## Base depletion of a well-mixed developer puddle

An aqueous base developer dissolves a resist film by converting its acidic sites into anions, and each conversion removes hydroxide from the liquid. In a static puddle this hydroxide is not replaced. The depletion follows from a balance between the sites that leave the film and the hydroxide that the puddle held at the start.

### Premises and conventions

Consider a wafer area $A$ covered by a resist film and by a puddle of the same area.

1. **Film.** The film has uniform thickness $h$ at the start of development. In the regions that will dissolve, the acidic sites have uniform concentration $s$, an amount of sites per volume of film. This is the concentration after exposure and bake, so sites that are still protected are not counted in $s$.
2. **Pattern.** A fraction $f$ of the area, with $0<f\le 1$, is cleared down to the substrate. The remaining fraction $1-f$ neither dissolves nor takes up base.
3. **Puddle.** The liquid initially has depth $H$ above the film and hydroxide concentration $c_0$. The base is fully dissociated, so "base" and "hydroxide" denote the same amount. No liquid enters or leaves, and nothing evaporates.
4. **Mixing.** At each moment a single hydroxide concentration $c$ describes all of the liquid, including the liquid in the opened trenches.
5. **Stoichiometry.** Each dissolved site neutralises one hydroxide ion,
$$\mathrm{HA}+\mathrm{OH^-}\longrightarrow \mathrm{A^-}+\mathrm{H_2O}.$$
No other reaction changes the amount of hydroxide.
6. **Volume.** Volumes are additive: dissolved film occupies the same volume in the liquid as it did in the film, and neutralisation does not change the total volume.

The depletion $\delta$ is defined as the fraction of the initial *amount* of hydroxide that has been consumed when the open area is clear. The relative fall of the *concentration* is a separate quantity, $\delta_c$, because the liquid volume grows as film dissolves. Premise 6 is needed for $\delta_c$ but not for $\delta$.

### Counting the dissolved sites

Different openings may clear at different speeds. Let $z(\mathbf r,t)$ be the thickness removed at position $\mathbf r$ up to time $t$, and define its mean over the open area,
$$
\zeta(t)=\frac{1}{fA}\int_{\text{open}} z(\mathbf r,t)\,dS .
$$
At the start $\zeta=0$. When every opening is clear, $z=h$ throughout the open area, and therefore $\zeta=h$.

The film volume dissolved up to time $t$ is the integral of $z$ over the open area, which equals $fA\zeta$. Multiplication by the site concentration gives the amount of dissolved sites,
$$
n_{\text{sites}}=s f A\,\zeta .
$$
The order in which the openings clear enters through $\zeta$ alone. It has no influence on the final amount $sfAh$.

### The hydroxide balance

Let $N$ be the amount of hydroxide in the liquid. Its initial value is the concentration times the volume of the puddle,
$$
N(0)=c_0AH .
$$
When the mean removed thickness grows by $d\zeta$, an amount $sfA\,d\zeta$ of sites dissolves. By premise 5 the same amount of hydroxide disappears:
$$
dN=-sfA\,d\zeta .
$$
Since $s$, $f$ and $A$ are constants, integration from $0$ to $\zeta$ gives
$$
N(\zeta)=A\left(c_0H-fs\zeta\right).
$$
An amount cannot be negative. Complete clearing with one hydroxide per site therefore requires
$$
fsh\le c_0H .
$$
Under this condition the depletion at $\zeta=h$ is
$$
\delta=\frac{N(0)-N(h)}{N(0)}=\frac{fshA}{c_0AH},
$$
and the area cancels:
$$
\boxed{\;\delta=\frac{f\,s\,h}{H\,c_0}\;}
$$

The numerator is the amount of dissolved sites per wafer area, and the denominator is the initial amount of hydroxide per wafer area. Both have the dimension of amount per area, so $\delta$ is a pure number.

The result can also be written with a length. Define
$$
H^*=\frac{fsh}{c_0},\qquad \delta=\frac{H^*}{H}.
$$
A puddle of depth $H^*$ contains exactly as much hydroxide as the dissolved sites consume. If the depletion is to stay at or below a chosen value $\delta_{\max}$, the puddle depth must satisfy
$$
H\ge \frac{H^*}{\delta_{\max}} .
$$

### From amount to concentration

By premise 6 the liquid volume after a mean removal $\zeta$ is
$$
V(\zeta)=A(H+f\zeta).
$$
The concentration is the amount divided by this volume,
$$
c(\zeta)=\frac{N(\zeta)}{V(\zeta)}=\frac{c_0H-fs\zeta}{H+f\zeta}.
$$

A second derivation gives the same expression. The balance for the product $cV$ reads $d(cV)=-s\,dV$, because $dV=fA\,d\zeta$. Expanding the left side and collecting terms gives
$$
V\,dc=-(s+c)\,dV,
\qquad
\frac{dc}{s+c}=-\frac{dV}{V}.
$$
Integration shows that $(s+c)V$ is constant during development. Its initial value is $(s+c_0)AH$, so
$$
c(\zeta)=\frac{(s+c_0)H}{H+f\zeta}-s=\frac{c_0H-fs\zeta}{H+f\zeta}.
$$
In this balance, dissolved film acts like an added liquid whose hydroxide concentration is $-s$.

Now introduce the relative growth of the liquid volume at complete clearing,
$$
\varepsilon=\frac{fh}{H}.
$$
Dividing $c(h)$ by $c_0$, and then dividing numerator and denominator by $H$, gives
$$
\frac{c(h)}{c_0}=\frac{1-\delta}{1+\varepsilon}.
$$
The relative fall of the concentration is therefore
$$
\delta_c=1-\frac{1-\delta}{1+\varepsilon}=\frac{\delta+\varepsilon}{1+\varepsilon}.
$$
Subtracting $\delta$ isolates the effect of dilution:
$$
\delta_c-\delta=\frac{\varepsilon(1-\delta)}{1+\varepsilon}.
$$
For $0<\delta<1$ the right side is positive and smaller than $\varepsilon$. Since $\varepsilon/\delta=c_0/s$, it follows that
$$
0<\frac{\delta_c-\delta}{\delta}<\frac{c_0}{s}.
$$
The boxed expression thus also approximates the fall in concentration, with a relative error below $c_0/s$. This bound contains neither the pattern nor the two thicknesses. If the volume growth is left out of the model, $\varepsilon=0$ and the two measures coincide.

### When does one site take one hydroxide?

Premise 5 treats neutralisation as complete. To find what this requires, replace it by an equilibrium in an ideal dilute solution. Let every dissolved site react independently with the same constant
$$
K=\frac{[\mathrm{A^-}]}{[\mathrm{HA}][\mathrm{OH^-}]},
$$
which has the dimension of an inverse concentration. The self-ionisation of water is left out of the hydroxide balance, as before.

Let $y$ be the neutralised fraction of the dissolved sites after clearing. Without any reaction, the hydroxide concentration in the final volume would be
$$
b=\frac{c_0H}{H+fh}=\frac{c_0}{1+\varepsilon}.
$$
The total concentration of dissolved sites, neutralised or not, is
$$
\sigma=\frac{fsh}{H+fh}=b\,\delta .
$$
The three concentrations in the equilibrium expression are therefore
$$
[\mathrm{A^-}]=y\sigma,\qquad
[\mathrm{HA}]=(1-y)\sigma,\qquad
[\mathrm{OH^-}]=b-y\sigma=b(1-y\delta).
$$
Inserting them and writing $\kappa=Kb$ gives
$$
y=\kappa(1-y)(1-y\delta).
$$

For $0<\delta<1$ this equation has one solution between 0 and 1. To see this, consider
$$
g(y)=\kappa(1-y)(1-y\delta)-y .
$$
Its end values are $g(0)=\kappa>0$ and $g(1)=-1<0$. Its derivative,
$$
g'(y)=-\kappa\left[(1-y\delta)+\delta(1-y)\right]-1,
$$
is negative on the whole interval, so $g$ crosses zero once.

Multiplying out the equilibrium equation gives a quadratic,
$$
\kappa\delta\,y^2-By+\kappa=0,\qquad B=\kappa(1+\delta)+1 .
$$
The product of its roots is $1/\delta>1$, so the root in the interval is the smaller one. After rationalising the numerator it reads
$$
y=\frac{2\kappa}{B+\sqrt{B^2-4\kappa^2\delta}} .
$$
The consumed fraction of the hydroxide is now $y\delta$ in place of $\delta$, and the relative shortfall is $1-y$. The equilibrium equation itself bounds this shortfall. Solving it for $1-y$ and using $y<1$ gives
$$
1-y=\frac{y}{\kappa(1-y\delta)}<\frac{1}{\kappa(1-\delta)} .
$$
At fixed $\delta<1$ the shortfall vanishes as $\kappa\to\infty$, and the boxed result is recovered. One-for-one neutralisation is thus justified when $\kappa(1-\delta)\gg1$: the sites must be acidic enough, and enough base must remain after clearing.

The boxed depletion $\delta$ is compared with the consumed fraction $y\delta$ of the equilibrium model, both plotted against $\delta$, with $\kappa$ held at 1, 10 and 100. The equilibrium curves lie below the one-for-one line and move towards it as $\kappa$ grows. On each of them the gap is widest at $\delta=1$, where the sites match the whole initial amount of hydroxide.

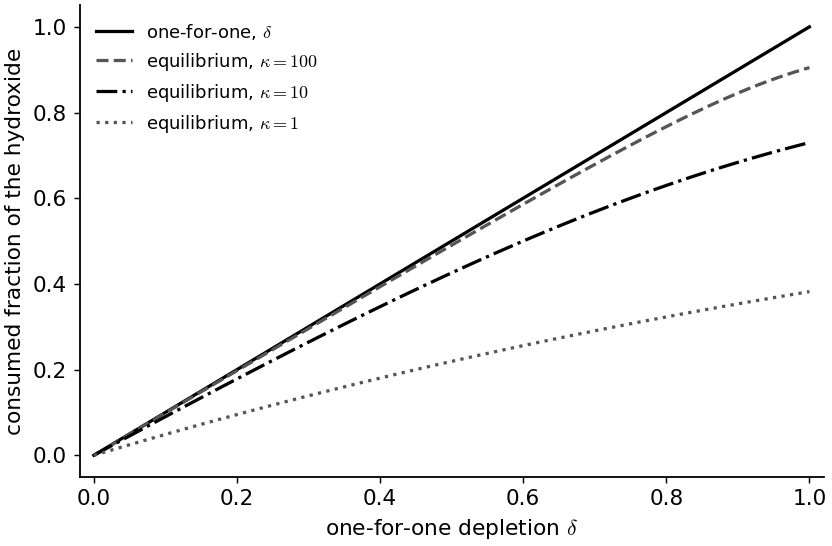

### Effect on the clearing time

A rate law turns the depletion into a change of clearing time. Return to premise 5 and suppose that all openings dissolve at the same rate,
$$
\frac{dz}{dt}=r_0\left(\frac{c}{c_0}\right)^n,\qquad n>0,
$$
where $r_0$ is the rate at the initial concentration. Then $\zeta=z$. With $u=z/h$, the concentration found above becomes
$$
\frac{c}{c_0}=\frac{1-\delta u}{1+\varepsilon u}.
$$
A puddle held at $c_0$ would clear the film in the time $t_0=h/r_0$. Separating variables in the rate law gives the actual clearing time $t_{\mathrm c}$ for $\delta<1$:
$$
\frac{t_{\mathrm c}}{t_0}=\int_0^1\left(\frac{1+\varepsilon u}{1-\delta u}\right)^n du .
$$
The integrand rises from 1 at $u=0$ to $(1-\delta_c)^{-n}$ at $u=1$. Its integral over the unit interval lies between these values:
$$
1<\frac{t_{\mathrm c}}{t_0}<(1-\delta_c)^{-n}.
$$
For small $\varepsilon$ at fixed $c_0/s$, $\delta$ is small in the same proportion. The integrand is then $1+n(\delta+\varepsilon)u$ up to terms of second order, and integration gives
$$
\frac{t_{\mathrm c}}{t_0}=1+\frac{n}{2}(\delta+\varepsilon)+O(\varepsilon^2).
$$
The factor $1/2$ arises because the concentration falls gradually: to first order, the mean depletion during clearing is half the final one.

### Numerical illustration

Take a model EUV resist film of thickness $h=$ 40 nm with an open area of 20 percent under a puddle of depth $H=$ 0.5 mm. The site concentration is assumed to be $s=$ 5000 $\mathrm{mol\,m^{-3}}$, and the initial hydroxide concentration is assumed to be $c_0=$ 260 $\mathrm{mol\,m^{-3}}$.

The two amounts per wafer area are:

- dissolved sites, $fsh=$ 4.00 × 10⁻⁵ $\mathrm{mol\,m^{-2}}$;
- initial hydroxide, $Hc_0=$ 0.130 $\mathrm{mol\,m^{-2}}$.

Their ratio is the depletion,
$$
\delta=\frac{fsh}{Hc_0},
$$
with the value 0.0308 percent. The corresponding length $H^*$ is 154 nm: a layer of developer this deep holds as much hydroxide as the dissolved sites consume.

The liquid volume grows by the fraction $\varepsilon=$ 1.60 × 10⁻⁵. With this dilution included, the hydroxide concentration falls by $\delta_c=$ 0.0324 percent.

To check the stoichiometric premise, assume an equilibrium constant $K=$ 10 $\mathrm{m^3\,mol^{-1}}$. Then $\kappa=$ 2600, and the fraction of dissolved sites left unneutralised is $1-y=$ 3.85 × 10⁻⁴. This is also the relative amount by which the boxed formula overstates the hydroxide consumption in the equilibrium model.

For an assumed rate exponent $n=$ 2, the integral for the clearing time gives an increase of 0.0324 percent over $t_0$. In this model, clearing the open area therefore lowers the puddle's base by less than one percent and lengthens the clearing time by less than one percent.